# Brown–Ravenhall dissolution and the no-pair Hamiltonian

## Premises

**Student:** I have two electrons in the field of a nucleus, and I know the Dirac Hamiltonian of each. Why can't I add the two, add the repulsion and look for eigenvalues?

**Lecturer:** Let us fix the model and try. Put $\hbar=c=m=1$, with $m$ the electron mass, and let $\alpha$ be the fine-structure constant. The nucleus is assumed to be a fixed point charge of atomic number $Z$. With $\zeta=Z\alpha$ and the Dirac matrices $\boldsymbol\alpha$ and $\beta$,

$$h=\boldsymbol\alpha\cdot\mathbf p+\beta-\frac{\zeta}{r},\qquad H_0=h_1+h_2,\qquad V=\frac{\alpha}{r_{12}}.$$

We take $0<\zeta<\sqrt3/2$, so that $\gamma=\sqrt{1-\zeta^2}>1/2$. The spectrum of $h$ consists of a negative continuum $\varepsilon\le-1$, bound levels in $\gamma\le\varepsilon<1$, and a positive continuum $\varepsilon\ge1$. Sums over states include integrals over the continua.

Let $\Lambda_+$ and $\Lambda_-$ project on positive and negative energies, and write $\Lambda_{++}=\Lambda_+\otimes\Lambda_+$ and $\Lambda_{--}=\Lambda_-\otimes\Lambda_-$. These projectors belong to $h$ with the nuclear field included, which defines the Furry picture.

The interaction $V$ is the instantaneous term of the Coulomb gauge. Transverse photons, self-energy and vacuum polarisation are left out of the model. Two-electron operators act on antisymmetric states. Our reference state $|0\rangle$ is $1s^2$ with $J=0$, and its eigenvalue of $H_0$ is $E_0=2\gamma$.

## The embedded level

**Student:** Then $E_0$ lies below the ionisation threshold $\gamma+1$. That looks like an isolated level to me.

**Lecturer:** Your threshold ignores the negative continuum. Take any real $E$ and any $\varepsilon_p\ge\max(1,E+1)$. Then $\varepsilon_n=E-\varepsilon_p\le-1$ is also in the spectrum of $h$. The mixed states $|pn\rangle$, with one electron in each continuum, therefore cover the whole real axis. Every level $\varepsilon_a+\varepsilon_b$ of $H_0$ is degenerate with a continuum of them.

In second order in $V$, their denominator $E_0-\varepsilon_p-\varepsilon_n+i0$ passes through zero. The energy acquires an imaginary part $-\lambda/2$, with the golden-rule rate

$$\lambda=2\pi\sum_{pn}|\langle pn|V|0\rangle|^2\,\delta(E_0-\varepsilon_p-\varepsilon_n).\tag{1}$$

If $\lambda>0$, the level turns into a resonance, and that is Brown–Ravenhall dissolution.

**Student:** If. Both continuum orbitals are orthogonal to $1s$. Perhaps the matrix element vanishes on the energy shell.

**Lecturer:** No term of (1) is negative, so it suffices to find one channel that contributes. Put both electrons in $s_{1/2}$ waves coupled to $J=0$. Their large and small radial functions obey

$$P'=\frac Pr+\Big(\varepsilon+1+\frac\zeta r\Big)Q,\qquad Q'=-\frac Qr-\Big(\varepsilon-1+\frac\zeta r\Big)P.\tag{2}$$

The $1s$ solution has $\varepsilon=\gamma$, $P_0\propto r^\gamma e^{-\zeta r}$ and $Q_0=-sP_0$, with $s=\zeta/(1+\gamma)$.

The transition density between two $s_{1/2}$ orbitals is spherical and diagonal in the magnetic quantum number. Hence $1/r_{12}$ reduces to its monopole $1/r_>=\int_{r_>}^\infty dr/r^2$, where $r_>$ is the larger radius. Interchanging the integrations gives

$$\langle pn|V|0\rangle=\sqrt2\,\alpha\int_0^\infty\frac{q_p\,q_n}{r^2}\,dr,\qquad q(r)=\int_0^r(P_0P+Q_0Q)\,dr'.\tag{3}$$

The factor $\sqrt2$ comes from antisymmetrising two different orbitals. By (2), the derivative of $P_0Q-Q_0P$ is $(\gamma-\varepsilon)(P_0P+Q_0Q)$, so

$$q=\frac{P_0\,u}{\gamma-\varepsilon},\qquad u=Q+sP.$$

Orthogonality says that $q(\infty)=0$, whereas (3) involves $q$ at every radius.

**Student:** You still have two oscillating functions under an integral. They could cancel.

**Lecturer:** Then we find them. With $v=P+sQ$ and $A=\gamma/r-\zeta\varepsilon/\gamma$, equations (2) become

$$u'+Au=\Big(1-\frac\varepsilon\gamma\Big)v,\qquad v'-Av=\Big(1+\frac\varepsilon\gamma\Big)u.$$

Eliminating $v$ leaves the Coulomb wave equation,

$$u''+\Big[k^2+\frac{2\zeta\varepsilon}{r}-\frac{\gamma(\gamma+1)}{r^2}\Big]u=0,\qquad k^2=\varepsilon^2-1.$$

Scale its regular solution to unit amplitude, which changes (3) by a finite nonzero factor. For large $kr$ it tends to $\sin[kr+(\zeta\varepsilon/k)\ln 2kr+\delta]$, where $\delta$ depends on $\gamma$ and $\zeta\varepsilon/k$. The matrix element is proportional to

$$I=\int_0^\infty r^{2\gamma-2}e^{-2\zeta r}\,u_p\,u_n\,dr.$$

Now move along the shell $\varepsilon_p+\varepsilon_n=E_0$ towards large $\varepsilon_p$. Then $k_p-k_n\to E_0$, and $\zeta\varepsilon/k$ tends to $+\zeta$ for $p$ and to $-\zeta$ for $n$. The waves stay bounded and the weight is integrable because $\gamma>1/2$, so dominated convergence lets us insert the sines.

Their product is half the cosine of the phase difference minus half the cosine of the phase sum. The second part drops out by the Riemann–Lebesgue lemma. The phase difference approaches $E_0r+2\zeta\ln r+\varphi$, with $\varphi=\zeta\ln(4k_pk_n)+\text{const}$. Euler's integral then gives

$$I=\frac12\,\mathrm{Re}\,\frac{e^{i\varphi}\,\Gamma(\nu)}{(2\zeta-iE_0)^\nu}+o(1),\qquad \nu=2\gamma-1+2i\zeta.\tag{4}$$

The gamma function has no zeros, and $\varphi$ grows without bound. Thus $I$ is nonzero on whole intervals of the shell, and $\lambda>0$. With $H_0+V$, even $1s^2$ dissolves.

## The ladder

**Student:** But that decay puts an electron into a negative-energy state, and those are filled in the vacuum.

**Lecturer:** The operator $H_0+V$ contains no information about the vacuum. In QED that information sits in the poles of the Feynman propagator,

$$S(\omega)=\sum_j\frac{|j\rangle\langle j|}{\omega-\varepsilon_j+i0\,\sigma_j},\qquad \sigma_j=\operatorname{sign}\varepsilon_j.$$

Consider the ladder diagrams, in which the two electron lines exchange successive Coulomb rungs that do not cross. The Feynman rules assign $iS$ to each line, $-iV$ to each rung and $\int d\omega/2\pi$ to each loop. At total energy $E$, the two lines between neighbouring rungs carry $E/2+\omega$ and $E/2-\omega$.

An instantaneous rung does not depend on $\omega$, so each loop integral acts on its own pair of lines. Since $i\cdot i\cdot(-i)=i$, each further rung supplies a factor $g(E)V$, with

$$g(E)=\frac{i}{2\pi}\int_{-\infty}^{\infty}d\omega\;S_1\Big(\frac E2+\omega\Big)\,S_2\Big(\frac E2-\omega\Big).$$

**Student:** Both propagators still sum over all states. The mixed ones are in there.

**Lecturer:** Do the integral for orbital energies $\varepsilon_1$ and $\varepsilon_2$. The integrand falls as $\omega^{-2}$, so we may close the contour on either side. Its poles are

$$\omega_1=\varepsilon_1-\frac E2-i0\,\sigma_1,\qquad \omega_2=\frac E2-\varepsilon_2+i0\,\sigma_2.$$

There are three cases.

- If both energies are positive, $\omega_1$ lies below the axis and $\omega_2$ above. Closing below gives $(i/2\pi)(-2\pi i)/(E-\varepsilon_1-\varepsilon_2)=1/(E-\varepsilon_1-\varepsilon_2)$.
- If both are negative, $\omega_1$ lies above and $\omega_2$ below. Closing above encircles the same pole in the opposite sense and gives $-1/(E-\varepsilon_1-\varepsilon_2)$.
- If the signs differ, both poles lie on the same side. Closing on the other side gives zero.

Together,

$$g(E)=\frac{\Lambda_{++}-\Lambda_{--}}{E-H_0}.\tag{5}$$

The perturbation series of $H_0+V$ has the same form with $1/(E-H_0)$ in place of $g$. It gives the mixed states weight one where the ladder gives zero, and it has the opposite sign for two negative energies. The states responsible for (1) are absent between every pair of rungs.

## The no-pair Hamiltonian

**Student:** Equation (5) is a propagator. I asked for a Hamiltonian.

**Lecturer:** Sum the ladder: $\mathcal G=g+gVg+\dots=g+gV\mathcal G$. An interacting level is a pole of $\mathcal G$. Comparing residues at a pole where $g$ is regular gives $\Phi=g(E)V\Phi$ for its amplitude $\Phi$.

By (5), $\Phi$ has no mixed component. We may write $\Phi=\Phi_++\Phi_-$, with $\Phi_+=\Lambda_{++}\Phi$ and $\Phi_-=\Lambda_{--}\Phi$. Multiplying by $E-H_0$ and projecting gives

$$(E-H_0)\Phi_+=\Lambda_{++}V(\Phi_++\Phi_-),$$

$$(E-H_0)\Phi_-=-\Lambda_{--}V(\Phi_++\Phi_-).$$

The second equation reads $D\Phi_-=-\Lambda_{--}V\Phi_+$, where

$$D=\Lambda_{--}(E-H_0+V)\Lambda_{--}.$$

**Student:** And now you invert $D$ and meet another vanishing denominator.

**Lecturer:** On that subspace $H_0\le-2$, and $V$ is a positive operator, so $D\ge E+2$. For $E>-2$ its inverse there is bounded and positive. Substituting $\Phi_-=-D^{-1}\Lambda_{--}V\Phi_+$ into the first equation gives

$$\big[H_{\rm np}+U(E)\big]\Phi_+=E\,\Phi_+,$$

$$\boxed{H_{\rm np}=\Lambda_{++}(h_1+h_2+V)\Lambda_{++}}\tag{6}$$

$$U(E)=-\Lambda_{++}V\Lambda_{--}\,D^{-1}\,\Lambda_{--}V\Lambda_{++}.\tag{7}$$

Equation (6) is the no-pair Hamiltonian. The pair term (7) is Hermitian for real $E>-2$ and has no positive expectation value. The projectors are those of $h$ because the propagators were built from $h$.

**Student:** Removing one continuum does not prove that a bound state is left.

**Lecturer:** The min–max principle does. On the range of $\Lambda_{++}$, the operator $H_0$ is bounded below by $E_0$, and its essential spectrum starts at $\gamma+1$. Adding the positive $V$ can lower neither bound. The trial state $|0\rangle$ has energy $E_0+V_1$, where $V_1=\langle0|V|0\rangle$.

To find $V_1$, repeat the monopole step of (3) with the enclosed $1s$ probability $q_0(r)=\int_0^{2\zeta r}x^{2\gamma}e^{-x}dx/\Gamma(2\gamma+1)$:

$$V_1=\alpha\int_0^\infty\frac{q_0^2}{r^2}\,dr=\frac{\alpha\zeta}{\gamma}\left[1-\frac{\Gamma(2\gamma+\frac12)}{\sqrt\pi\,\Gamma(2\gamma+1)}\right].\tag{8}$$

If $V_1<1-\gamma$, the trial energy lies below the continuum. Then $H_{\rm np}$ has an isolated lowest eigenvalue $E_{\rm np}$, with

$$E_0\le E_{\rm np}\le E_0+V_1.\tag{9}$$

## The size of the pair terms

**Student:** You cannot drop $U$ without telling me how large it is.

**Lecturer:** To second order in $V$, replace $\Phi_+$ by $|0\rangle$ and $D$ by $E_0-H_0$:

$$\Delta E_{\rm L}=-\sum_{nn'}\frac{|\langle nn'|V|0\rangle|^2}{E_0+|\varepsilon_n|+|\varepsilon_{n'}|}.$$

The denominator is the energy needed to create two electron–positron pairs with the electrons at energy $\gamma$, which is why $U$ is called a pair term.

We evaluate the sum to leading order in $\zeta$. The bound electrons have momenta of order $\zeta$. For intermediate momenta $k\gg\zeta$ they act as spinors at rest, and the intermediate orbitals become free waves of momenta $\mathbf k$ and $-\mathbf k$, with $|\varepsilon|=E_k=\sqrt{1+k^2}$. Each rung gives $4\pi\alpha/k^2$, and the denominator becomes $2+2E_k$.

The free projectors are $\frac12[1\pm(\boldsymbol\alpha\cdot\mathbf k+\beta)/E_k]$. Their expectation values in a positive-energy spinor at rest are $w_\pm=\frac12(1\pm1/E_k)$. By Parseval's theorem, the integral over the total momentum gives the contact density of two orbitals $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$,

$$\rho=\int\phi^4\,d^3r=\frac{\zeta^3}{8\pi}.$$

Collecting the factors and using $E_k-1=k^2/(E_k+1)$,

$$\Delta E_{\rm L}=-\rho\int\frac{d^3k}{(2\pi)^3}\Big(\frac{4\pi\alpha}{k^2}\Big)^2\frac{w_-^2}{2+2E_k}=-\alpha^2\rho\int_0^\infty\frac{k^2\,dk}{E_k^2(E_k+1)^3}.$$

**Student:** You assumed $k\gg\zeta$ and then integrated from zero.

**Lecturer:** The last integrand vanishes as $k^2$ at small $k$ and falls as $k^{-3}$ at large $k$. The integral is therefore set by $k$ of order one, and the region $k\lesssim\zeta$ does not affect its limit as $\zeta\to0$.

Put $k=\sinh\theta$ and $C=\cosh\theta$. The integral becomes

$$\int_0^\infty\frac{(C-1)\,d\theta}{C(C+1)^2}=\int_0^\infty\Big[-\frac1C+\frac1{C+1}+\frac2{(C+1)^2}\Big]d\theta=-\frac\pi2+1+\frac23.$$

With the units restored,

$$\Delta E_{\rm L}=-\frac1{8\pi}\Big(\frac53-\frac\pi2\Big)\alpha^2(Z\alpha)^3mc^2.\tag{10}$$

**Student:** You also chose which diagrams to sum. Two crossed rungs are of the same order in $V$. Do the mixed states return there?

**Lecturer:** They do, with a denominator that cannot vanish. Crossing reverses the order of the vertices on one line, so both internal lines carry the energy $\gamma+\omega$. Now equal signs put both poles on the same side and give zero. Opposite signs give

$$\frac i{2\pi}\int\frac{d\omega}{(\gamma+\omega-\varepsilon_p+i0)(\gamma+\omega-\varepsilon_n-i0)}=\frac1{\varepsilon_p-\varepsilon_n}.$$

Here $p$ is any positive-energy orbital, so $\varepsilon_p-\varepsilon_n\ge\gamma+1$, and no decay rate arises.

At leading order in $\zeta$ this denominator is $2E_k$. Either line can be the negative one, so the spinor weight is $2w_+w_-=k^2/(2E_k^2)$. The shift is

$$\Delta E_{\rm X}=\rho\int\frac{d^3k}{(2\pi)^3}\Big(\frac{4\pi\alpha}{k^2}\Big)^2\frac{2w_+w_-}{2E_k}=2\alpha^2\rho\int_0^\infty\frac{dk}{E_k^3}.$$

The last integral equals one, so

$$\Delta E_{\rm X}=\frac1{4\pi}\,\alpha^2(Z\alpha)^3mc^2.\tag{11}$$

For Coulomb exchange, to second order in $V$ and leading order in $Z\alpha$, both pair corrections to (6) are thus of order $\alpha^2(Z\alpha)^3mc^2$. The two rungs supply $\alpha^2$, and the contact density supplies $(Z\alpha)^3$.

## Helium-like tin

**Student:** Then show me that your conditions hold for an ion. Take $\mathrm{Sn}^{48+}$ in $1s^2$.

**Lecturer:** With $Z$ = 50 and the assumed point nucleus, $\zeta$ = 0.3649 and $\gamma$ = 0.9311, which exceeds $1/2$. The unperturbed level lies at $E_0$ = 951.54 keV, rest energies included. It is degenerate with every mixed state that has $\varepsilon_n=E_0-\varepsilon_p$ and $\varepsilon_p$ at or above 1462.5 keV. By (4), $H_0+V$ couples it to that continuum.

In the no-pair problem, the continuum of $H_0$ starts 35.23 keV above $E_0$. Equation (8) gives $V_1$ = 896 eV, which is smaller than this gap. By (9), the model has an isolated ground level with $E_{\rm np}-2mc^2$ between -70.46 keV and -69.56 keV, at least 34.3 keV below the continuum.

The scale of the pair terms is $\alpha^2(Z\alpha)^3mc^2$ = 1.32 eV. At this $Z$, the leading-order formulas (10) and (11) give −5.04 meV for the ladder and +105 meV for the crossed diagram. Their sum, 100 meV, raises the no-pair level by a fraction 1.1 × 10⁻⁴ of the first-order repulsion $V_1$.

Compare the gap $(1-\gamma)mc^2$ and the repulsion (8) with the magnitudes of the pair terms (10) and (11), plotted against $Z$ for $1s^2$ ions with a point nucleus. From helium upwards $V_1$ stays below the gap, so the no-pair ground level is isolated over the whole range shown. The pair terms, taken at leading order in $Z\alpha$ and hence only estimates at large $Z$, grow as $Z^3$ but remain more than three orders of magnitude below $V_1$, with the crossed term 21 times the size of the ladder term.

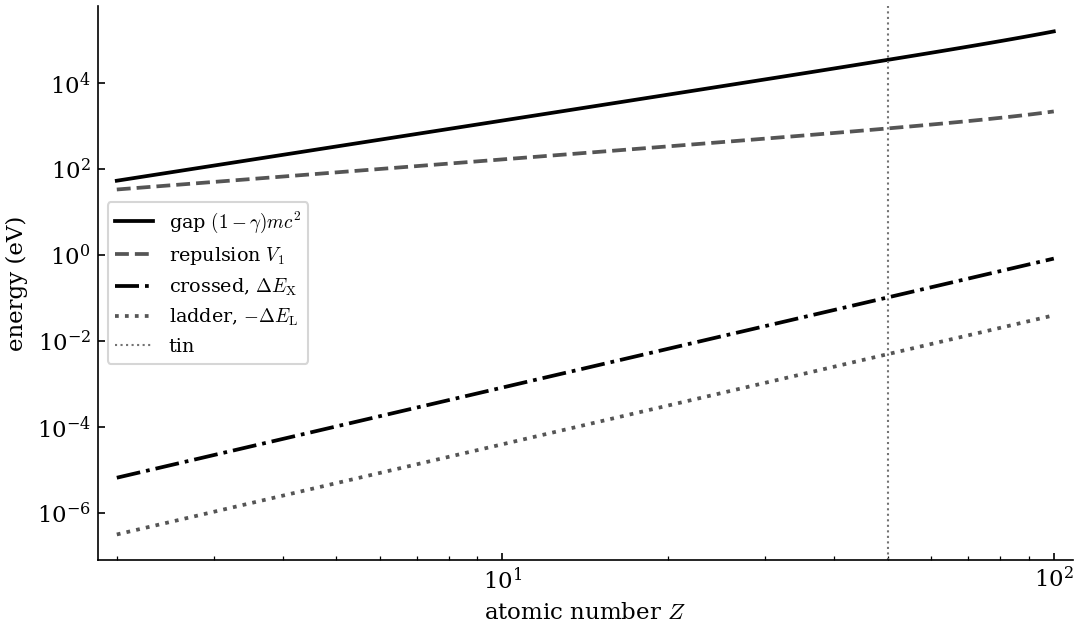

